# How long may a step be when electronic loss goes as √E?

**Question.** I follow channelled B⁺ ions in Si, starting at 10000 eV, with $dE/dx=-k\sqrt E$ and a reduced $k$. My free paths are long, $L=$ 50 nm. At each step I subtract $kL\sqrt{E_0}$, where $E_0$ is the energy at the start of that step. How large is the error, how does it scale with $E_0$, $k$ and $L$, and why do some slow ions end a step with negative energy?

## Answer

Your update holds the stopping at its initial value, although it falls as the ion slows. The closed form for $k>0$ is

$$
E_1=\begin{cases}\left(\sqrt{E_0}-\dfrac{kL}{2}\right)^2, & L<R,\\ 0, & L\ge R,\end{cases}
\qquad R=\frac{2\sqrt{E_0}}{k}.
$$

For $L\le R$ your update overestimates the loss by $k^2L^2/4$ in a step, measured from the same starting energy. The premises are a constant $k$ along the free path and no other energy loss on it.

### Derivation

While $E>0$,

$$
\frac{d\sqrt E}{dx}=\frac{1}{2\sqrt E}\frac{dE}{dx}=-\frac{k}{2}.
$$

So $\sqrt E$ falls linearly and reaches zero at $x=R$. Beyond that point $E$ can neither rise, since $dE/dx\le0$, nor become negative, so it stays zero. Expanding the square gives the loss for $L\le R$:

$$
E_0-E_1=kL\sqrt{E_0}-\frac{k^2L^2}{4}.
$$

The first term is your update, and the second is its excess.

### One dimensionless group

The inputs $E_0$, $k$ and $L$ have dimensions energy, energy$^{1/2}$/length and length. Three quantities in two independent dimensions leave one group, which I choose as

$$
\lambda=\frac{kL}{2\sqrt{E_0}}=\frac{L}{R}=\sqrt{\frac{E_*}{E_0}},\qquad E_*=\frac{k^2L^2}{4}.
$$

Then $E_1/E_0=(1-\lambda)^2$ for $\lambda\le1$, while your update gives $1-2\lambda$. The energy $E_*$ has two meanings: it is the excess loss per step, and it is the starting energy at which an ion just stops within $L$.

### Small and large regimes

**Short step, weak stopping or high energy ($\lambda\ll1$).** The excess divided by the true loss is

$$
\frac{\lambda^2}{2\lambda-\lambda^2}=\frac{\lambda}{2-\lambda}=\frac{\lambda}{2}+\frac{\lambda^2}{4}+\dots
$$

The parameters enter as follows:

- **Path $L$:** the loss grows as $L$ at leading order, its correction as $L^2$.
- **Coefficient $k$:** the same powers apply, because $k$ and $L$ enter $E_1$ as a product.
- **Energy $E_0$:** the absolute excess does not depend on it. The leading loss grows as $\sqrt{E_0}$, so the relative excess falls as $kL/(4\sqrt{E_0})$.

**Close to stopping ($\lambda\to1$ from below).** With $R-L$ the path still available,

$$
E_1=\frac{k^2}{4}(R-L)^2 .
$$

The energy vanishes quadratically, and an error in $k$ is amplified:

$$
\frac{\partial\ln E_1}{\partial\ln k}=-\frac{2\lambda}{1-\lambda}.
$$

**Long step, strong stopping or low energy ($\lambda\ge1$).** The ion stops within the step, so $E_1=0$. Your update overstates the loss by $(2\lambda-1)E_0$ here, which joins $E_*$ continuously at $\lambda=1$.

### Where the crossovers lie

| $\lambda$ | Starting energy | What changes |
|---|---|---|
| 1/3 | $9E_*$ | A small relative error in $k$ gives an equally large relative error in $E_1$ |
| 1/2 | $4E_*$ | Your update reaches zero, while the true energy is $E_0/4$ |
| 1 | $E_*$ | The ion stops at the end of the step |

Your negative energies therefore belong to steps that start below $4E_*$. Between $E_*$ and $4E_*$ the ion should have survived the step. Resetting a negative result to zero would stop it too early.

The energy after one step, as a fraction of $E_0$, is plotted against $\lambda$ for the closed form and for your update. The two nearly coincide at small $\lambda$ and then separate. Your update turns negative beyond $\lambda=1/2$, while the closed form stays positive up to $\lambda=1$ and is zero from there on.

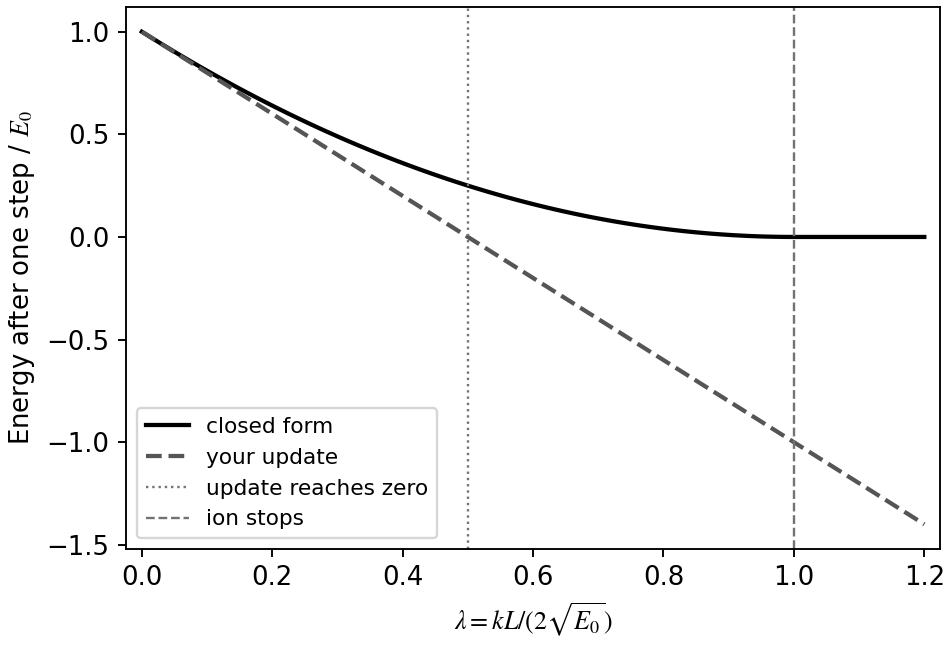

### Numbers for your channelled ions

I use a model stopping law. Its unreduced value at 10000 eV is an assumed $S_a=$ 60 eV/nm, and channelling multiplies it by an assumed factor $f=$ 0.5. With $E_a=$ 10000 eV,

$$
k=\frac{fS_a}{\sqrt{E_a}} .
$$

For your step, $E_*=$ 56.2 eV. The update therefore turns negative below 225 eV.

| $E_0$ (eV) | $R$ (nm) | $\lambda$ | Closed form $E_1$ (eV) | Your update (eV) | Excess loss (eV) |
|---|---|---|---|---|---|
| 10000 | 667 | 0.0750 | 8556.25 | 8500.00 | 56.25 |
| 1000 | 211 | 0.237 | 581.91 | 525.66 | 56.25 |
| 100 | 66.7 | 0.750 | 6.25 | -50.00 | 56.25 |
| 30 | 36.5 | 1.37 | 0 | -52.16 | 52.16 |

The last row shows why the test $L<R$ is needed. Squaring without it would return 4.09 eV for an ion that has stopped.

**Effect of the reduced $k$.** At fixed $L$, $E_*\propto f^2$. Without the reduction it would be 225 eV. At fixed $E_0$ and $L$, the stopping crossover lies at

$$
f_c=\frac{2\sqrt{E_0E_a}}{S_aL}.
$$

For $E_0=$ 100 eV this is 0.667. The model ion survives the step with the reduced $k$ but stops with the unreduced one. At this energy the logarithmic sensitivity to $k$ is −6, so the choice of $f$ matters strongly.

**Step length for a chosen tolerance.** If the excess may be at most a fraction $\varepsilon$ of the true loss, with $0<\varepsilon<1$, then $\lambda/(2-\lambda)\le\varepsilon$ gives

$$
L\le\frac{2\varepsilon}{1+\varepsilon}\,R\ \propto\ \frac{\sqrt{E_0}}{k}.
$$

For $\varepsilon=$ 0.05, the limit is 63.5 nm at 10000 eV and 20.1 nm at 1000 eV. Your step meets this tolerance at the higher energy and misses it at the lower one.

### Do the errors simply add up?

No. Take $N$ equal steps of length $h$. Let $E_n$ be the true energy after $n$ steps, $e_n$ yours, and $D_n=E_n-e_n$, with $D_0=0$. While both energies are positive, subtracting the two updates gives

$$
D_{n+1}=D_n\left(1-\frac{kh}{\sqrt{E_n}+\sqrt{e_n}}\right)+\frac{k^2h^2}{4}.
$$

If $e_{n+1}>0$, then $kh<\sqrt{e_n}$ and the bracket lies between 0 and 1. Hence $D_N<Nk^2h^2/4$ for $N\ge2$: an ion that has lost too much energy is then charged less in the next step.

For the leading error, let $h\to0$ at fixed total $\lambda=kNh/(2\sqrt{E_0})<1$, where $E_0$ is now the energy at the start of the track. Write $D=E_0(\lambda/N)\,y(\lambda)$, with $\lambda/N$ the value of the group for one step. The recursion becomes

$$
\frac{dy}{d\lambda}=1-\frac{y}{1-\lambda},\quad y(0)=0
\quad\Rightarrow\quad y=(1-\lambda)\ln\frac{1}{1-\lambda}.
$$

For small $\lambda$, $y=\lambda-\lambda^2/2+\dots$, so simple addition is the first term. The maximum is $y=1/e$ at $\lambda=1-1/e$, with $e$ the base of natural logarithms. For your track from 10000 eV, this leading term peaks at 276 eV.

The closed form avoids this accumulation. Two successive paths $L_1$ and $L_2$ lower $\sqrt E$ by $k(L_1+L_2)/2$, just as one path of their combined length does. Use it with the test $L<R$, and the division of a path into steps no longer affects the electronic loss.